A nudged elastic band search for a reaction path usually stops when the force on every image falls below a tolerance. Only the part of the true force perpendicular to the band counts, because springs control the motion along it. That makes the first guess matter, and the commonest guess is a straight line between the two minima. Here it is laid across a two-dimensional model energy surface whose low-energy valley is a circle. The distance $g$ is how far the circle's centre lies below the line.

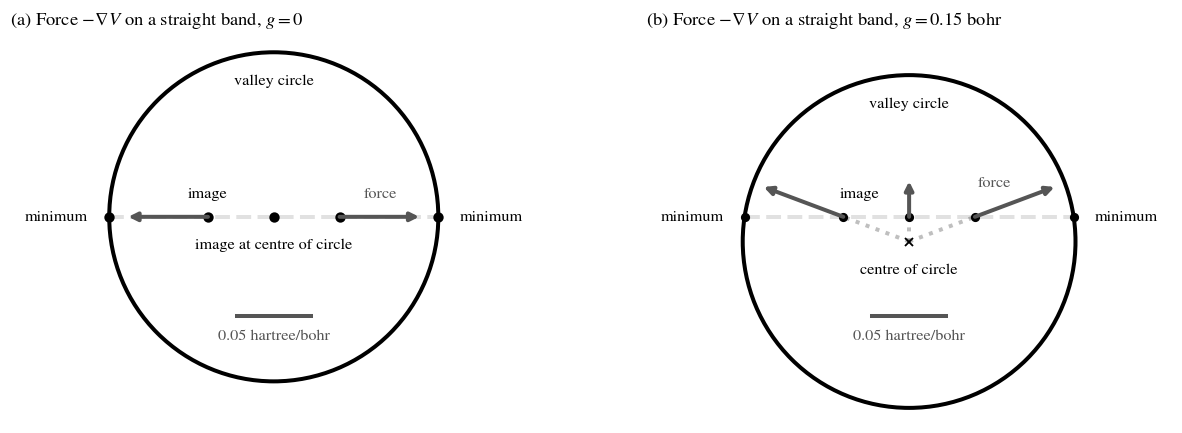

On the line, the force comes entirely from the wall of the valley, since the terms that vary the height along the valley floor have no slope there. It therefore points straight away from the circle's centre. In (b), each dotted line continues into an arrow, and every arrow has an upward part that lifts the band. In (a), the centre lies on the band itself, so "away from the centre" means "along the band". The perpendicular force vanishes everywhere on the line, and the springs can only slide images along it. The search reports convergence with its middle image on a hilltop, where the energy falls both along the band and across it.

The cancellation need not be exact to do harm. Measure the middle arrow in (b) against the force bar. It is the largest sideways force on that line, and it grows in proportion to $g$. Scale it down to a tolerance of 0.001 hartree/bohr, and $g$ comes out at about 0.006 bohr. Any smaller offset would also pass as converged, at the very first step.

In molecules, symmetry often plays the part of panel (a): if a guessed path keeps all atoms in a mirror plane, no force can push them out of it. The practical remedy is to displace the middle images sideways and relax again. A band resting on a pass comes back; one balanced on a hilltop slides away.